# Why does head-to-tail disorder leave an entropy of $R\ln 2$, and how can it leave less?

Take a model crystal of linear molecules with two different ends, such as CO or N₂O, in which each molecule can lie on its site in either of two opposite directions. I am supposed to show that the entropy of the gas calculated from its energy levels exceeds the entropy obtained from heat capacities and latent heats by $R\ln 2$ per mole. I can see that there are $2^N$ arrangements, but a cold crystal sits in one of them and stays there. Why should a count of the others turn up in a measurement of heat?

What becomes of the result if one orientation costs an energy $\varepsilon$ more than the other and the molecules stop turning at a temperature $T_f$? And why does solid NO, modelled as a crystal of disordered dimers, get half as much?

---

## Answer

For a crystal of independent two-state units whose orientations freeze at $T_f$, the difference per mole of molecules, called the residual entropy, is

$$
\begin{aligned}
S_{\rm res}&\equiv S_{\rm spec}-S_{\rm cal}=\nu R\,s(y),\\
s(y)&=\ln\left(1+e^{-y}\right)+\frac{y}{e^{y}+1},\qquad y=\frac{\varepsilon}{kT_f}.
\end{aligned}\tag{1}
$$

Here $k$ is Boltzmann's constant, $R=N_Ak$, and $\nu$ is the number of two-state units per molecule. Without a bias, $s(0)=\ln 2$. This gives $R\ln 2=$ 5.76 J/(mol K) when each molecule turns by itself ($\nu=1$), and $\tfrac12R\ln 2=$ 2.88 J/(mol K) per mole of NO when the unit is a dimer ($\nu=\tfrac12$). A bias makes both smaller.

I derive (1) first by counting the arrangements left in the cold crystal, and then by calculating the heat that the calorimeter fails to record. The second derivation assigns no entropy to the frozen crystal, so it does not require you to count arrangements that the crystal never visits.

## The model and the two entropies

Extensive quantities refer to one mole of molecules. The crystal then has $N=\nu N_A$ units, and $Nk=\nu R$. The pressure is constant. The premises are these:

1. **Two orientations.** Each unit occupies a fixed site and has two distinguishable orientations. An *arrangement* is a list of the orientations on all sites.
2. **Independence.** On every site the two orientations have energies $0$ and $\varepsilon\ge 0$, whatever the other units do. The bias $\varepsilon$ does not depend on temperature or volume. An arrangement with $n$ units in the upper orientation has orientational energy $n\varepsilon$.
3. **A separate lattice.** All other degrees of freedom, called the lattice, have the same energy levels in every arrangement. They stay in equilibrium, and their entropy $S_{\rm lat}$ vanishes as $T\to0$. The volume is therefore independent of the arrangement, and the orientational energy adds directly to the enthalpy.
4. **Sharp freezing.** Above $T_f$ the orientations are in equilibrium, and below $T_f$ none of them changes. The same $T_f$ holds on cooling and on heating, and it lies below every phase transition of the sample.
5. **A large crystal.** Terms in the entropy that grow more slowly than $N$ are dropped.

Nuclear-spin and isotope-mixing entropies are taken to be the same in crystal and gas and are left out of both. The labels CO, N₂O and NO below stand for model crystals with these properties.

The **spectroscopic entropy** is the entropy of the vapour, taken to be a classical ideal gas, at a final temperature $T^*$. Let $q$ be the partition function of one molecule in the molar volume $V$, summed over its translational, rotational, vibrational and electronic levels. The canonical partition function of the gas is $q^{N_A}/N_A!$. Stirling's formula gives the free energy $F=-RT[\ln(q/N_A)+1]$, and $S=-(\partial F/\partial T)_V$ gives

$$
S_{\rm spec}=R\left[\ln\frac{q}{N_A}+1+T\left(\frac{\partial\ln q}{\partial T}\right)_V\right]_{T=T^*}.\tag{2}
$$

No property of the crystal enters (2). It is the entropy of the gas on the scale on which a single quantum state has entropy zero.

The **calorimetric entropy** is the sum of $\delta Q/T$ recorded while the sample is heated slowly from $T\to0$ to the same final state:

$$
S_{\rm cal}=\int_0^{T^*}\frac{C_p}{T}\,dT+\sum_i\frac{\Delta H_i}{T_i}.\tag{3}
$$

The sum runs over the phase transitions, including melting and boiling, with latent heats $\Delta H_i$ at temperatures $T_i$. Above $T_f$ the heating is taken to be reversible. Neither (2) nor (3) has to be evaluated to find their difference.

## Route 1: count the frozen arrangements

### How many units are frozen in the upper orientation?

The number of arrangements with $n$ units in the upper orientation is

$$
W(n)=\frac{N!}{n!\,(N-n)!}.\tag{4}
$$

Just before freezing, the orientations exchange energy with a large reservoir at $T_f$, made up of the lattice and its surroundings. Treat orientations and reservoir together as an isolated system whose microstates are equally probable.

When the orientations hold the energy $n\varepsilon$, the reservoir has lost that energy, and its entropy is lower by $n\varepsilon/T_f$. Its number of microstates is thus smaller by the factor $e^{-n\varepsilon/kT_f}=e^{-ny}$. The probability of finding $n$ obeys

$$
P(n)\propto W(n)\,e^{-ny},\qquad
\frac{P(n+1)}{P(n)}=\frac{N-n}{n+1}\,e^{-y}.\tag{5}
$$

The ratio falls steadily with $n$ and passes through 1 at $n=(N-e^y)/(e^y+1)$. For large $N$ the distribution therefore has a single peak at the fraction

$$
p=\frac{1}{e^{y}+1}.\tag{6}
$$

Since $p/(1-p)=e^{-y}$, the normalised form of (5) is the binomial distribution $P(n)=W(n)\,p^n(1-p)^{N-n}$, with mean $Np$ and variance $Np(1-p)$. The standard deviation of $n/N$ is $\sqrt{p(1-p)/N}$, which is at most $1/(2\sqrt N)$. For $N=N_A$ this bound is 6.4 × 10⁻¹³. Cooling through $T_f$ thus fixes the fraction $n/N$ at $p$, while all arrangements with the same $n$ remain equally probable.

### How many arrangements is that?

The logarithm of (4) can be enclosed between two bounds. Fix $n$ with $0<n<N$, put $x=n/N$, and consider the $N+1$ positive numbers

$$
b_m=W(m)\,x^m(1-x)^{N-m},\qquad m=0,1,\dots,N.
$$

By the binomial theorem they add up to 1. The ratio of successive terms is

$$
\frac{b_{m+1}}{b_m}=\frac{N-m}{m+1}\cdot\frac{n}{N-n},
$$

which exceeds 1 for $m<n$ and is below 1 for $m\ge n$. So $b_n$ is the largest term. The largest of $N+1$ positive numbers with sum 1 lies between $1/(N+1)$ and 1.

Now define

$$
h(x)=-x\ln x-(1-x)\ln(1-x),\tag{7}
$$

so that $\ln b_n=\ln W(n)-Nh(x)$. Taking the logarithm of $1/(N+1)\le b_n\le1$ and dividing by $N$ gives

$$
h(x)-\frac{\ln(N+1)}{N}\;\le\;\frac{\ln W(n)}{N}\;\le\;h(x).\tag{8}
$$

For $x=\tfrac14$ the upper bound is 0.5623, and the direct count approaches it as follows.

| $N$ | lower bound in (8) | $(\ln W)/N$ |
|---|---|---|
| 8 | 0.2877 | 0.4165 |
| 40 | 0.4695 | 0.5139 |
| 200 | 0.5358 | 0.5487 |
| 1000 | 0.5554 | 0.5588 |

For $N=N_A$ the two bounds differ by 9.1 × 10⁻²³. By premise 5 we may set $\ln W=Nh(p)$.

### The entropy of the frozen crystal

Assign to the frozen crystal Boltzmann's entropy $k\ln W$, where $W$ counts all arrangements compatible with its preparation. By premise 3 each arrangement comes with the same lattice states, so the numbers of states multiply and the entropies add:

$$
S(T)=S_{\rm lat}(T)+Nk\,h(p),\qquad T\le T_f.\tag{9}
$$

The second term is constant because $p$ is frozen, and the first vanishes as $T\to0$. From (6),

$$
-\ln(1-p)=\ln\left(1+e^{-y}\right),\qquad -\ln p=y+\ln\left(1+e^{-y}\right).
$$

Multiply the first by $1-p$ and the second by $p$, and add:

$$
h(p)=\ln\left(1+e^{-y}\right)+py=s(y).\tag{10}
$$

The crystal therefore approaches $T=0$ with the entropy $S(0)=Nk\,s(y)$.

### Why the calorimeter misses it

Follow the entropy along the heating path.

- Below $T_f$ all the heat goes into the lattice, which is in equilibrium. By (9), $dS=dS_{\rm lat}=\delta Q/T$.
- At $T_f$ the orientations are released. Their frozen fraction $p$ is the equilibrium fraction at this temperature, so neither the energy nor $\ln W$ changes. No heat is absorbed and the entropy is continuous.
- Above $T_f$ the path is reversible, and the Clausius relation $dS=\delta Q/T$ holds, through the phase transitions as well.

Adding the three parts shows that $S_{\rm cal}$ is the entropy of the gas minus $S(0)$. The entropy of the gas is $S_{\rm spec}$, so

$$
S_{\rm spec}-S_{\rm cal}=S(0)=\nu R\,s(y),
$$

which is (1). For $\varepsilon=0$ we have $p=\tfrac12$ and $h=\ln2$. By (8), the arrangements with $n=N/2$ then give the same entropy per unit as all $2^N$ arrangements together.

## Route 2: integrate the missing heat capacity

### Compare two samples

Take $\varepsilon>0$ and consider two samples of the model substance. In sample A the orientations stay in equilibrium at every temperature. Sample B freezes at $T_f$, as in premise 4, and is the one in your calorimeter.

As $T\to0$, sample A goes into its single lowest arrangement, with every unit in the lower orientation. The third law applies to it, and its entropy tends to zero. Its whole heating path is reversible, so the Clausius relation gives

$$
S_{\rm cal}^{A}=S_{\rm spec}.
$$

The quantity we want is therefore a difference between two calorimetric sums, $S_{\rm res}=S_{\rm cal}^A-S_{\rm cal}^B$.

Above $T_f$ the two samples are in the same equilibrium state at each temperature. They have the same heat capacities and latent heats there, and all those contributions to (3) cancel. What remains is

$$
S_{\rm res}=\int_0^{T_f}\frac{C_p^A-C_p^B}{T}\,dT,\tag{11}
$$

provided that B absorbs no latent heat at $T_f$. The next step confirms this.

### The two heat capacities

Use the canonical ensemble for sample A, with $\beta=1/kT$. Give site $j$ a variable $\eta_j$, equal to 0 in the lower orientation and 1 in the upper one. By premises 2 and 3 the energy is the lattice energy plus $\varepsilon\sum_j\eta_j$, and the partition function factorises:

$$
Z=Z_{\rm lat}\prod_{j=1}^{N}\sum_{\eta_j=0}^{1}e^{-\beta\varepsilon\eta_j}
=Z_{\rm lat}\left(1+e^{-\beta\varepsilon}\right)^N.
$$

The orientational part of the mean energy $-\partial\ln Z/\partial\beta$ is

$$
U_{\rm or}(T)=\frac{N\varepsilon}{e^{\beta\varepsilon}+1}.\tag{12}
$$

Put $u=\varepsilon/kT$, so that $du/dT=-u/T$. Differentiating (12) gives the two-level, or Schottky, heat capacity

$$
C_{\rm or}=\frac{dU_{\rm or}}{dT}=Nk\,\frac{u^2e^{u}}{(e^{u}+1)^2}.\tag{13}
$$

Since the orientational energy adds directly to the enthalpy, $C_p^A=C_{\rm lat}+C_{\rm or}$, where $C_{\rm lat}$ is the heat capacity of the lattice at constant pressure.

In sample B the orientational energy stays at $U_{\rm or}(T_f)$ for all $T\le T_f$. A constant energy contributes no heat capacity, so $C_p^B=C_{\rm lat}$ in that range. The energy of B joins the equilibrium curve continuously at $T_f$, so there is no latent heat. On heating through $T_f$, the heat capacity of B steps up by $C_{\rm or}(T_f)$.

### The integral

The lattice cancels from (11), leaving $C_{\rm or}/T$ as the integrand. Change the variable to $u$. Then $dT/T=-du/u$, the limit $T\to0$ becomes $u\to\infty$, and $T=T_f$ becomes $u=y$:

$$
S_{\rm res}=\int_0^{T_f}\frac{C_{\rm or}}{T}\,dT
=Nk\int_y^\infty\frac{u\,e^{u}}{(e^{u}+1)^2}\,du.\tag{14}
$$

The factor $e^u/(e^u+1)^2$ is the derivative of $-1/(e^u+1)$. Integration by parts gives

$$
\int_y^\infty\frac{u\,e^{u}}{(e^{u}+1)^2}\,du
=\left[-\frac{u}{e^u+1}\right]_y^\infty+\int_y^\infty\frac{du}{e^u+1}.
$$

The boundary term is $y/(e^y+1)$. In the last integral write the integrand as $e^{-u}/(1+e^{-u})$, whose antiderivative is $-\ln(1+e^{-u})$. That integral equals $\ln(1+e^{-y})$, and so

$$
S_{\rm res}=\nu R\left[\ln\left(1+e^{-y}\right)+\frac{y}{e^y+1}\right].
$$

This is (1) again. The residual entropy is the part of the area under $C_{\rm or}/T$ that lies below the freezing temperature.

### Complete disorder as a limit

Letting $\varepsilon\to0^+$ at fixed $T_f$ sends $y$ to zero, and

$$
S_{\rm res}\to\nu R\int_0^\infty\frac{du}{e^u+1}=\nu R\ln2.
$$

Here $\ln 2$ arises as the value of an integral over a heat capacity.

The limit has to be taken after the integration. Setting the derivative of (13) to zero locates the maximum of $C_{\rm or}$ at $u\tanh(u/2)=2$, that is, at $kT=$ 0.417 $\varepsilon$. As $\varepsilon$ shrinks, the peak moves towards $T=0$, while the total area under $C_{\rm or}/T$ stays at $Nk\ln2$. For $\varepsilon\ll kT_f$ nearly all of that area lies below $T_f$, where sample B cannot respond.

If you set $\varepsilon=0$ first, (13) vanishes at every positive temperature. Sample A then has $2^N$ lowest arrangements, and the premise that it ends in a single one is lost.

## What the formula says

### A bias lowers the residual entropy

Differentiating (14) with respect to its lower limit gives

$$
\frac{ds}{dy}=-\frac{y\,e^y}{(e^y+1)^2}=-\frac{y}{4\cosh^2(y/2)}.\tag{15}
$$

This is negative for every $y>0$. The residual entropy therefore falls steadily from $\nu R\ln2$ towards zero as $y$ grows, and each value in between corresponds to one positive $y$.

For small $y$, expanding (15) as $-y/4+y^3/16+\dots$ and integrating gives

$$
s(y)=\ln2-\frac{y^2}{8}+\frac{y^4}{64}+O(y^6).
$$

For large $y$, (1) gives $s(y)\simeq(1+y)e^{-y}$. Some values between these limits follow, with entropies in J/(mol K) per mole of molecules.

| $y$ | frozen fraction $p$ | $S_{\rm res}$, single molecules | $S_{\rm res}$, dimers |
|---|---|---|---|
| 0 | 1/2 | 5.76 | 2.88 |
| 0.5 | 0.378 | 5.51 | 2.76 |
| 1 | 0.269 | 4.84 | 2.42 |
| 2 | 0.119 | 3.04 | 1.52 |
| 4 | 0.0180 | 0.749 | 0.375 |

The third column applies to the CO and N₂O models. The identity of the molecule enters through the ratio $\varepsilon/kT_f$, so a value of $S_{\rm res}$ fixes this ratio without fixing $\varepsilon$ and $T_f$ separately.

### NO as a crystal of dimers

For the NO model, assume that the molecules are bound in pairs, that the pattern of pairing is fixed, and that each pair fits its site in two distinguishable orientations. The two partners cannot turn separately. One mole of NO then contains $N_A/2$ units and has $2^{N_A/2}$ arrangements. Without a bias,

$$
S_{\rm res}=k\ln 2^{N_A/2}=\tfrac12R\ln2
$$

per mole of NO, which is $R\ln2$ per mole of dimers.

The dimers come apart on the way to the gas of single molecules, but this adds no term to $S_{\rm res}$. The heat of dissociation is absorbed on the reversible part of the path, so it is included in (3) and is the same for samples A and B. If the partners could turn separately, with four orientations of equal energy per pair, the count would be $4^{N_A/2}=2^{N_A}$ and the result would return to $R\ln2$.

For a biased example, assume $\varepsilon=$ 6 meV per dimer and $T_f=$ 50 K. Then $y=$ 1.39 and $p=$ 0.199. The count of Route 1 gives $\tfrac12R\,h(p)=$ 2.07 J/(mol K). Numerical integration of $C_{\rm or}/T$ up to $T_f$, as in Route 2, gives 2.07 J/(mol K). The heat capacity of this model crystal steps up by 1.29 J/(mol K) at $T_f$.

A residual entropy of $\tfrac12R\ln2$ does not by itself imply dimers. Single molecules frozen at $y=$ 2.09, the root of $s(y)=\tfrac12\ln2$, give the same value. The two models differ in their heat capacities: by (13), the biased single molecules show a step of 3.56 J/(mol K) at $T_f$, and the unbiased dimers show none.

Which residual entropies could come from either model? The plot shows (1) per mole of molecules against $y$: the curves for single molecules and for dimers start flat at $R\ln2$ and $\tfrac12R\ln2$, and both fall towards zero as the bias grows. Only single molecules can leave more than $\tfrac12R\ln2$, while every value they give from $y=$ 2.09 onwards is also given by dimers at a smaller $y$.

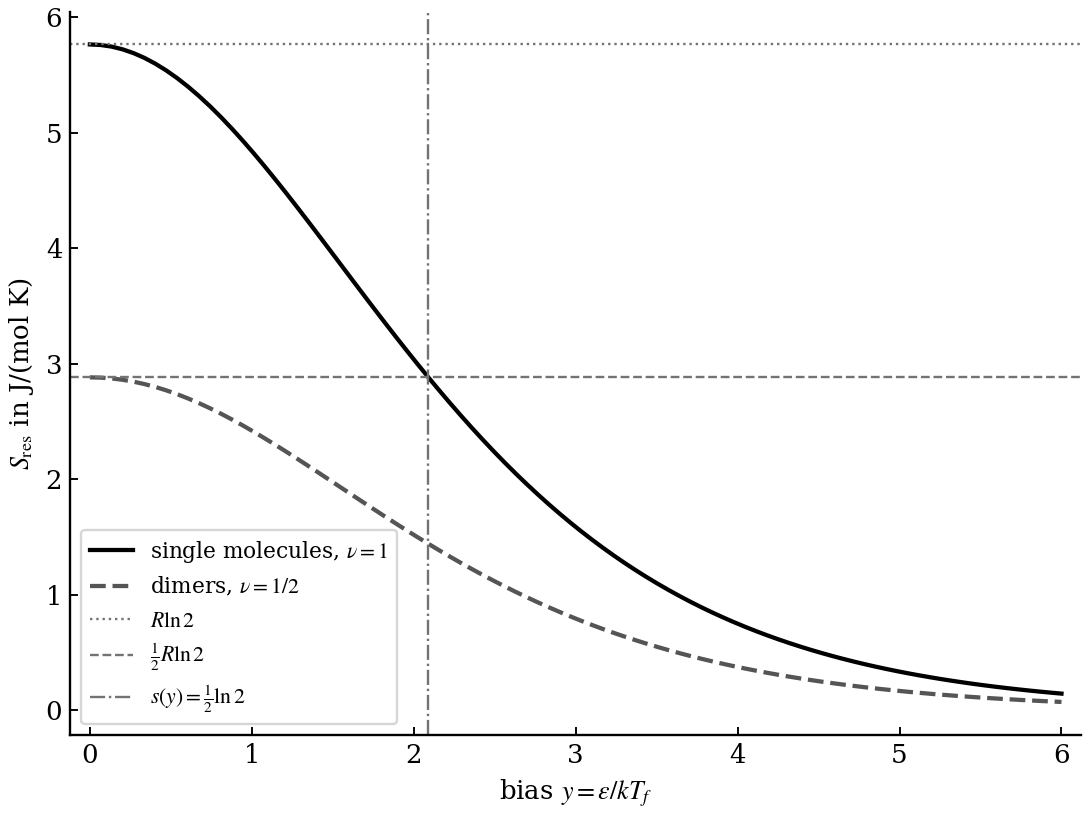

## What each route assumes

Both routes use premises 1 to 5, a reversible path above $T_f$, and the identification of (2) with the entropy of the gas. They differ in what they add.

| | Route 1 | Route 2 |
|---|---|---|
| Statistical input | equally probable microstates of an isolated system | canonical mean energy |
| Entropy of the frozen crystal | defined as $k\ln W$ | not assigned |
| Zero of entropy | a single microstate | third law for sample A |
| Orientational equilibrium | at and above $T_f$ | also below $T_f$, for sample A |
| Use of large $N$ | $n/N\to p$ and $\ln W\to Nh(p)$ | energy replaced by its mean |
| The case $\varepsilon=0$ | included directly | reached as a limit |

**Route 1** assumes that the entropy of a frozen crystal counts every arrangement its preparation could have produced, although the crystal occupies one of them. It needs no information about the equilibrium state below $T_f$.

**Route 2** does without that assumption. In its place it needs the equilibrium reference A, with a single lowest arrangement and with the energies of premise 2 holding down to $T=0$. Sample A need not be prepared, since its heat capacity is calculated from the model.

The agreement of the two answers your first question. Suppose you give the frozen crystal some entropy $S(0)$ and require $dS=\delta Q/T$ along the whole heating path. Route 2 then forces $S(0)=Nk\,s(y)$, which is the $k\ln W$ of Route 1. If you give it zero entropy because it occupies one arrangement, you must let the entropy jump by $Nk\,s(y)$ at $T_f$ with no heat absorbed. The difference $S_{\rm spec}-S_{\rm cal}$ is the same under either convention.

### The role of independence

To see what premise 2 contributes, replace it by a coupling. Take an open chain of $N$ molecules with no bias on any site, in which each pair of neighbours pointing in opposite directions costs $\varepsilon$. Reversing all molecules leaves the energy unchanged, so each molecule points either way with probability $\tfrac12$.

An arrangement is specified by the direction of the first molecule and by the states, parallel or opposed, of the $N-1$ bonds. These bonds are independent two-state units with energies $0$ and $\varepsilon$. Freezing at $T_f$ therefore leaves the entropy

$$
k\left[\ln2+(N-1)\,s(y)\right],
$$

which tends to $k\,s(y)$ per molecule in a long chain. For $\varepsilon>0$ this is below $k\ln2$, although the two directions of each molecule are equally probable. The fraction $p$ in (10) must refer to the units that are independent, which here are the bonds.

### The role of a single freezing temperature

To see what premise 4 contributes, let the crystal freeze at $T_f$ on cooling but stay frozen on heating up to a higher temperature $T_u$, still below any phase transition. There it relaxes to equilibrium. Put $y_u=\varepsilon/kT_u$ and $p_u=1/(e^{y_u}+1)$.

The heat capacity $C_{\rm or}$ is now missing up to $T_u$, and the calorimeter records an extra heat $N\varepsilon(p_u-p)$ at $T_u$. The comparison of Route 2 gives

$$
\frac{S_{\rm spec}-S_{\rm cal}}{Nk}=s(y_u)-y_u(p_u-p)=\ln\left(1+e^{-y_u}\right)+p\,y_u.\tag{16}
$$

The derivative of the last expression with respect to $y_u$ is $p-p_u$, which vanishes at $y_u=y$. The second derivative is $p_u(1-p_u)>0$. Expression (16) thus has its minimum at $y_u=y$, where it equals $s(y)$.

For $\varepsilon>0$ and $T_u>T_f$, the difference $S_{\rm spec}-S_{\rm cal}$ therefore exceeds the frozen entropy counted in Route 1. The excess is the entropy gained in the relaxation, $Nk[s(y_u)-s(y)]$, minus the heat absorbed divided by $T_u$. It is the entropy produced by that irreversible step. For the dimer example with an assumed $T_u=$ 75 K, (16) gives 2.15 J/(mol K), against the frozen 2.07 J/(mol K).

For $\varepsilon=0$ we have $y_u=y=0$ and $p_u=p=\tfrac12$, so the excess vanishes. The results for complete disorder, $R\ln2$ for single molecules and $\tfrac12R\ln2$ for dimers, are independent of the temperatures at which the orientations freeze and are released.